Dear colleague,

A defect that is made neutral while the ions stay where its former charge $q'$ put them still needs a finite-size correction in a periodic cell. For a cubic cell of side $L$, the energy to be added to that of the neutral cell is, to leading order in $1/L$,

$$
C=\frac{\alpha\,q'^2}{8\pi\varepsilon_0L}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right). \tag{1}
$$

Here $\varepsilon_0$ is the vacuum permittivity, $\varepsilon_\infty$ and $\varepsilon_s$ are the electronic and static relative permittivities of the host, and $\alpha$ is the Madelung constant of a simple cubic lattice of point charges in a compensating background. I shall derive this for you, obtain from it the correction to the vertical transition energy, and evaluate both for a trapped proton in a model of ZrO$_2$.

## Premises

I use SI units, with $e>0$ the elementary charge. The pair $(q,q')$ denotes the state in which the defect carries the charge $q$ and the ions occupy their equilibrium positions for the charge $q'$. A vertical transition leads from $(q',q')$ to $(q,q')$.

1. **The host** is an isotropic continuum with a linear, local response. Its electrons follow every change of charge and give it the relative permittivity $\varepsilon_\infty$. The displacements of its ions are described by a polarisation field $\mathbf P(\mathbf r)$. Harmonic restoring forces, which I call springs, store the energy density $P^2/(2\varepsilon_0\chi)$ with $\chi>0$. I define $\varepsilon_s=\varepsilon_\infty+\chi$ and show below that this is the static permittivity.

2. **The defect** has the charge density $q\,g(r)$, where $g(r)=(2\pi\sigma^2)^{-3/2}\exp(-r^2/2\sigma^2)$ is a normalised Gaussian. Its centre and its width $\sigma$ are the same in every charge state.

3. **The cell** is a cube of fixed volume $V=L^3$, repeated periodically. A uniform background $-q/V$ compensates the defect charge. The electrostatic potential is periodic, so the mean electric field vanishes. The isolated defect is the same defect in an infinite host, with fields that vanish at infinity.

4. **The ions are frozen** during the transition, so $\mathbf P$ does not change. In the periodic cell $\mathbf P$ is the polarisation that relaxed around $q'$ in that cell. For the isolated defect it is the polarisation that relaxed around $q'$ in the infinite host.

5. **The total energy** is $E_L(q,q')=E_{\rm loc}(q,q')+U_L(q,q')$. The continuum part $U_L$ is the energy of the field and the polarisation. The local part $E_{\rm loc}$ contains the chemical bonding at the defect and depends neither on $L$ nor on the field $\mathbf P$. Electrons are exchanged with a reservoir whose energy $\mu$, measured from the mean potential of the host, is also independent of $L$.

I define the correction as the energy you must add to the cell value to obtain the isolated value. By premise 5 the local part cancels:

$$
C(q,q')=E_{\rm iso}(q,q')-E_L(q,q')=U_{\rm iso}(q,q')-U_L(q,q'). \tag{2}
$$

## The energy for a given ionic polarisation

Let $\mathbf F$ be the macroscopic electric field. The field itself has the energy density $\varepsilon_0F^2/2$. The electronic polarisation $\varepsilon_0(\varepsilon_\infty-1)\mathbf F$ is linear in the field and therefore stores a further $\varepsilon_0(\varepsilon_\infty-1)F^2/2$. Adding these two terms and the springs gives

$$
U=\int\left[\frac{P^2}{2\varepsilon_0\chi}+\frac{\varepsilon_0\varepsilon_\infty}{2}F^2\right]d^3r, \tag{3}
$$

where the integral runs over one cell, or over all space for the isolated defect. The field has no curl and obeys Gauss's law,

$$
\varepsilon_0\varepsilon_\infty\,\nabla\cdot\mathbf F=\rho+\rho_b,\qquad \rho_b=-\nabla\cdot\mathbf P. \tag{4}
$$

The density $\rho$ comprises the defect, its periodic images and the background, and $\rho_b$ is the bound charge of the displaced ions. The permittivity in (4) is $\varepsilon_\infty$ because the ionic response is written out as a source. Equations (3) and (4) thus hold for any $\mathbf P$, whether or not it is in equilibrium with the present charge.

I expand each periodic quantity $X$ in the reciprocal lattice vectors $\mathbf G=2\pi\mathbf n/L$, where $\mathbf n$ is a triple of integers:

$$
X(\mathbf r)=\frac1V\sum_{\mathbf G}X_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad \int_{\rm cell}|X|^2\,d^3r=\frac1V\sum_{\mathbf G}|X_{\mathbf G}|^2 .
$$

The second relation is Parseval's theorem. The coefficients of the periodically repeated Gaussian are the values of its Fourier transform, $g_G=\exp(-\sigma^2G^2/2)$. Hence $\rho_{\mathbf G}=q\,g_G$ for $\mathbf G\ne0$, while the background cancels the coefficient at $\mathbf G=0$. The bound charge has the coefficients $b_{\mathbf G}=-i\mathbf G\cdot\mathbf P_{\mathbf G}$, which also vanish at $\mathbf G=0$.

A field without curl has $\mathbf F_{\mathbf G}$ parallel to $\mathbf G$, and its uniform part is zero by premise 3. For $\mathbf G\neq0$, equation (4) and the splitting of $\mathbf P_{\mathbf G}$ into parts along and across $\mathbf G$ give

$$
|\mathbf F_{\mathbf G}|^2=\frac{|q\,g_G+b_{\mathbf G}|^2}{\varepsilon_0^2\varepsilon_\infty^2G^2},\qquad |\mathbf P_{\mathbf G}|^2=\frac{|b_{\mathbf G}|^2}{G^2}+|\mathbf P^\perp_{\mathbf G}|^2 .
$$

The transverse parts $\mathbf P^\perp_{\mathbf G}$ and the uniform part of $\mathbf P$ produce no bound charge and no field, but they cost spring energy. They therefore vanish when the ions relax, and by premise 4 they remain zero afterwards. With these parts removed, (3) becomes

$$
U_L=\frac1{2\varepsilon_0V}\sum_{\mathbf G\ne0}\frac1{G^2}\left[\frac{|b_{\mathbf G}|^2}{\chi}+\frac{|q\,g_G+b_{\mathbf G}|^2}{\varepsilon_\infty}\right]. \tag{5}
$$

## Relaxing the ions and freezing them

Each bracket in (5) is quadratic in its own $b_{\mathbf G}$. The coefficient of $|b_{\mathbf G}|^2$ is $1/\chi+1/\varepsilon_\infty=\varepsilon_s/(\chi\varepsilon_\infty)$, and completing the square gives

$$
\frac{|b_{\mathbf G}|^2}{\chi}+\frac{|q\,g_G+b_{\mathbf G}|^2}{\varepsilon_\infty}
=\frac{q^2g_G^2}{\varepsilon_s}+\frac{\varepsilon_s}{\chi\varepsilon_\infty}\left|b_{\mathbf G}+\frac{\chi}{\varepsilon_s}\,q\,g_G\right|^2 . \tag{6}
$$

First let the defect carry the charge $q'$ and let the ions relax. The energy is least when the square in (6), taken with $q=q'$, vanishes for every $\mathbf G$:

$$
b_{\mathbf G}=Q_b\,g_G,\qquad Q_b=-\frac{\chi}{\varepsilon_s}\,q'=-\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)q' . \tag{7}
$$

The ions thus gather a bound charge $Q_b$ with the shape of the defect and the opposite sign. The source in (4) is then proportional to $q'+Q_b=q'\varepsilon_\infty/\varepsilon_s$, so that $\varepsilon_0\varepsilon_s\nabla\cdot\mathbf F=\rho$. This identifies $\varepsilon_s$ as the static permittivity.

Now change the defect charge to $q$ and keep $b_{\mathbf G}$ at the value (7). The quantity inside the modulus in (6) becomes $(\chi/\varepsilon_s)(q-q')g_G$. The bracket in (5) is therefore $g_G^2\,f(q,q')$, with

$$
f(q,q')=\frac{q^2}{\varepsilon_s}+\kappa\,(q-q')^2,\qquad \kappa=\frac{\chi}{\varepsilon_\infty\varepsilon_s}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0 . \tag{8}
$$

The first term of $f$ belongs to the charge $q$ with relaxed ions. The second is the excess that comes from the ions being in equilibrium with a different charge. Since $f$ does not depend on $\mathbf G$, it can be taken out of the sum:

$$
U_L(q,q')=\frac{f(q,q')}{8\pi\varepsilon_0}\,s_L,\qquad s_L=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-\sigma^2G^2}}{G^2}. \tag{9}
$$

For the isolated defect the same steps apply to each wave vector $\mathbf k$ of a Fourier integral, with $V^{-1}\sum_{\mathbf G}$ replaced by $\int d^3k/(2\pi)^3$. The factor $f$ is unchanged, and the angular integration contributes $4\pi k^2$, so

$$
U_{\rm iso}(q,q')=\frac{f(q,q')}{8\pi\varepsilon_0}\,s_{\rm iso},\qquad s_{\rm iso}=\frac2\pi\int_0^\infty e^{-\sigma^2k^2}dk=\frac1{\sqrt\pi\,\sigma}. \tag{10}
$$

The charges and permittivities are now contained in $f$, and the size of the cell in the difference $s_{\rm iso}-s_L$.

## The lattice sum

Put $t=\sigma^2$. The series (9) and its derivative with respect to $t$ converge uniformly when $t$ is bounded away from zero, so I may differentiate term by term. This removes the denominator $G^2$:

$$
\frac{\partial s_L}{\partial t}=-\frac{4\pi}{V}\sum_{\mathbf G\ne0}e^{-tG^2}=\frac{4\pi}{V}-\frac{4\pi}{V}\sum_{\mathbf G}e^{-tG^2}.
$$

In the last form I have added and subtracted the term $\mathbf G=0$. Poisson's summation formula, applied to a Gaussian, turns the complete sum into one over the lattice vectors $\mathbf R=L\mathbf n$:

$$
\frac1V\sum_{\mathbf G}e^{-tG^2}=\frac1{(4\pi t)^{3/2}}\sum_{\mathbf R}e^{-R^2/4t}.
$$

After multiplication by $4\pi$, each term on the right is a derivative with respect to $t$. For $\mathbf R=0$ and for $\mathbf R\neq0$ respectively,

$$
\frac{4\pi}{(4\pi t)^{3/2}}=-\frac{\partial}{\partial t}\frac1{\sqrt{\pi t}},\qquad
\frac{4\pi\,e^{-R^2/4t}}{(4\pi t)^{3/2}}=\frac{\partial}{\partial t}\,\frac{\operatorname{erfc}\!\left(R/2\sqrt t\right)}{R},
$$

where erfc is the complementary error function. Integrating over $t$ gives

$$
s_L=\frac1{\sqrt\pi\,\sigma}-\frac{\alpha}{L}+\frac{4\pi\sigma^2}{L^3}-\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(R/2\sigma)}{R}. \tag{11}
$$

The constant of integration is independent of $\sigma$ and has the dimension of an inverse length. It must therefore be a pure number divided by $L$, and I have written it as $-\alpha/L$. The first term of (11) is $s_{\rm iso}$, and the last two vanish as $\sigma\to0$. Thus $-\alpha q^2/(8\pi\varepsilon_0L)$ is the energy per cell of point charges $q$ in a compensating background in vacuum, with their self-energy removed. This is the definition of the Madelung constant used in (1).

Because (11) holds for every $\sigma$, any convenient width determines $\alpha$. I choose $\sigma=L/(2\sqrt\pi)$, for which the first and third terms are $2/L$ and $1/L$. Inserting the series (9) on the left and solving for $\alpha$ yields

$$
\alpha=3-\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf n|)}{|\mathbf n|}+\frac{e^{-\pi|\mathbf n|^2}}{\pi|\mathbf n|^2}\right], \tag{12}
$$

which evaluates to $\alpha$ = 2.83730.

## The correction

Subtracting (9) from (10) and using (11), I obtain the correction (2) for any pair of charges:

$$
C(q,q')=D\left[\frac{q^2}{\varepsilon_s}+\kappa\,(q-q')^2\right], \tag{13}
$$

$$
D=\frac1{8\pi\varepsilon_0}\left[\frac\alpha L-\frac{4\pi\sigma^2}{L^3}+\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(R/2\sigma)}{R}\right]. \tag{14}
$$

These two equations hold under premises 1 to 5 for any ratio $\sigma/L$. The second term of (14) is the fraction $4\pi\sigma^2/(\alpha L^2)$ of the first. The third is positive, and since $\operatorname{erfc}y\le e^{-y^2}$ for $y\ge0$, its ratio to the first falls faster than any power of $\sigma/L$ as that ratio goes to zero. For $\sigma\ll L$ the leading term is therefore $D=\alpha/(8\pi\varepsilon_0L)$, which does not contain the width. In what follows I take $4\pi\sigma^2<\alpha L^2$, which ensures $D>0$.

You can read three cases from (13). A charged defect with relaxed ions has $C(q,q)=Dq^2/\varepsilon_s$, with static screening. A charge placed among ions that are still in their neutral positions has $C(q,0)=Dq^2/\varepsilon_\infty$, with electronic screening. A neutral defect among ions frozen for the charge $q'$ has

$$
C(0,q')=D\,\kappa\,q'^2\simeq\frac{\alpha\,q'^2}{8\pi\varepsilon_0L}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right), \tag{15}
$$

which is the result (1). It is positive for either sign of $q'$, so the uncorrected cell places this state too low in energy. Its ratio to the correction of the charged state from which it came is

$$
\frac{C(0,q')}{C(q',q')}=\frac{\varepsilon_s}{\varepsilon_\infty}-1 . \tag{16}
$$

When $\varepsilon_s>2\varepsilon_\infty$, the neutral cell needs a larger correction than the charged one.

## Why a neutral cell has images

Setting $q=0$ removes the defect charge and its background, but leaves the bound charge (7). For the isolated defect, (4) with the source $Q_b\,g(r)$ has the potential

$$
\phi(r)=\frac{Q_b}{4\pi\varepsilon_0\varepsilon_\infty r}\operatorname{erf}\!\left(\frac{r}{\sqrt2\,\sigma}\right)=-\frac{\kappa\,q'}{4\pi\varepsilon_0r}\operatorname{erf}\!\left(\frac{r}{\sqrt2\,\sigma}\right).
$$

The error function tends to 1 at large $r$, so the neutral defect is surrounded by a Coulomb potential. In the periodic system the charge $Q_b$ is repeated in every cell. It comes with a uniform compensating density $-Q_b/V$ of its own, because $b_{\mathbf G}$ vanishes at $\mathbf G=0$.

To see how much of (15) these images supply, keep the two terms of (5) apart. With $q=0$ and $b_{\mathbf G}=Q_bg_G$ they contribute

$$
C(0,q')=D\,\frac{Q_b^2}{\varepsilon_\infty}+D\,\frac{Q_b^2}{\chi}
=D\kappa q'^2\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)+D\kappa q'^2\,\frac{\varepsilon_\infty}{\varepsilon_s}. \tag{17}
$$

The first term corrects for the interaction of the frozen bound charge with its images and its background, screened by the electrons. The second corrects the spring energy: the ions of the cell relaxed in the field of a periodic array, and they store less energy than those around an isolated charge. If you treated $Q_b$ as a fixed external charge in a medium of permittivity $\varepsilon_\infty$, you would obtain the first term and miss the fraction $\varepsilon_\infty/\varepsilon_s$ of the correction.

## The transition energy

Take $q'=e$ and neutralise the defect with one electron from the reservoir. The energy that must be supplied at frozen ions is

$$
T=E(0,e)-E(e,e)-\mu ,
$$

and a negative $T$ means that the energy $-T$ is released. Since $\mu$ does not depend on $L$, the amount to be added to the cell value of $T$ is the difference of two corrections (13):

$$
\delta T=C(0,e)-C(e,e)=De^2\left(\frac1{\varepsilon_\infty}-\frac2{\varepsilon_s}\right). \tag{18}
$$

If the ions are instead allowed to relax, the final state is $(0,0)$, for which $f$ and $C$ vanish. The correction to this relaxed transition energy is $-De^2/\varepsilon_s$. Leaving the frozen neutral cell uncorrected would assign that same negative value to the vertical transition, whereas (18) is positive for $\varepsilon_s>2\varepsilon_\infty$.

The difference between the vertical and the relaxed transition energies is $E(0,e)-E(0,0)$, the energy that the lattice gives up when it relaxes around the neutral defect. Its correction is $C(0,e)$. Equation (15) is therefore also the amount by which the cell underestimates this relaxation energy.

## A trapped proton in a model of ZrO$_2$

Let the defect be a trapped proton, $q'=e$, which captures an electron and becomes neutral before any ion moves. I represent the oxide by the assumed permittivities $\varepsilon_\infty$ = 5 and $\varepsilon_s$ = 25, and the defect by the assumed width $\sigma$ = 0.15 nm. The numbers that follow belong to this model and are not measured properties of ZrO$_2$.

Equations (7) and (8) give $Q_b/e$ = −0.80 and $\kappa$ = 0.16. By (10), the continuum energy of the isolated neutral defect with frozen ions is $U_{\rm iso}(0,e)$ = 0.433 eV. The table compares it with the cell energy $U_L(0,e)$, which I obtain by summing the series (9) directly. The last column includes the term in $\sigma^2/L^3$ of (14) as well as the leading correction (1).

| $L$ (nm) | $U_L(0,e)$ (eV) | Correction (1) (eV) | $U_L$ plus correction (1) (eV) | With the width term (eV) |
|---|---|---|---|---|
| 1.0 | 0.139 | 0.327 | 0.466 | 0.433 |
| 1.5 | 0.225 | 0.218 | 0.443 | 0.433 |
| 2.0 | 0.274 | 0.163 | 0.437 | 0.433 |

The uncorrected energy rises with $L$ although the defect is neutral. Adding (1) overshoots the isolated value by 0.033 eV in the smallest cell and by 0.0041 eV in the largest. With the width term, all three cells return the isolated value to the digits shown. The remaining sum in (14) contributes 1.7 × 10⁻⁶ eV in the smallest cell.

The cell side $L$ varies continuously in the plot, which shows $U_L(0,e)$ from the series (9) with and without its corrections, for $\varepsilon_\infty$ = 5, $\varepsilon_s$ = 25 and $\sigma$ = 0.15 nm. You can see that the uncorrected energy stays well below the isolated value of 0.433 eV, because its deficit falls only as $1/L$. Adding (1) leaves an overshoot that falls as $1/L^3$, and with the width term the curve lies on the isolated value over the whole range.

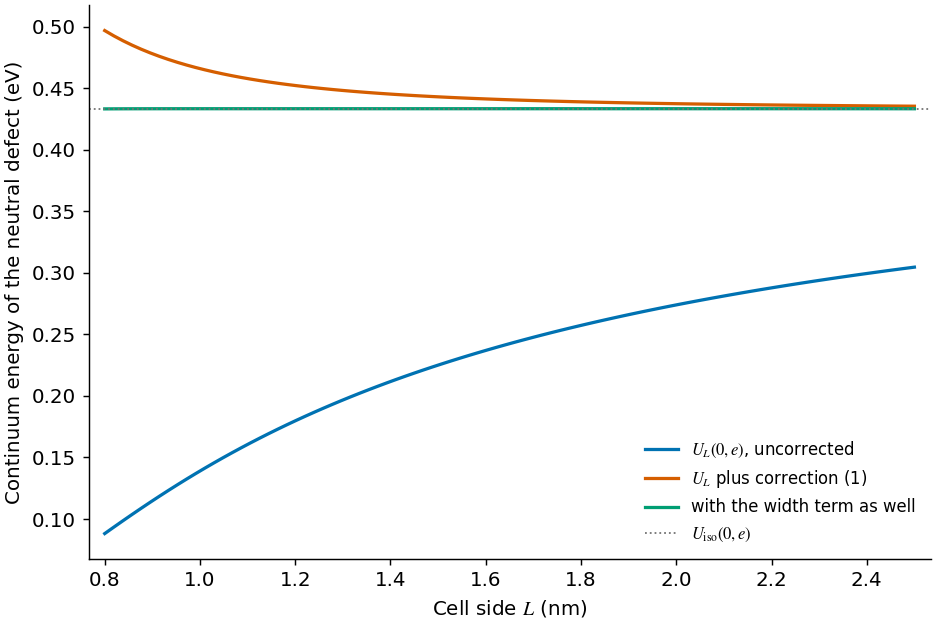

For that cell, with $L$ = 1.0 nm and the leading term of $D$, the neutral state needs $C(0,e)$ = 0.327 eV. By (17), the images of the frozen bound charge account for 0.261 eV and the springs for 0.065 eV. The proton state needs $C(e,e)$ = 0.082 eV, so the neutral correction is 4.0 times the charged one, as (16) requires.

The vertical neutralisation energy must then be raised by $\delta T$ = 0.245 eV, or by 0.221 eV when all terms of (14) are kept. Had you corrected the charged cell and left the neutral one as it stood, you would have lowered it by 0.082 eV at leading order, a shift in the wrong direction that leaves it 0.327 eV below the value corrected to the same order.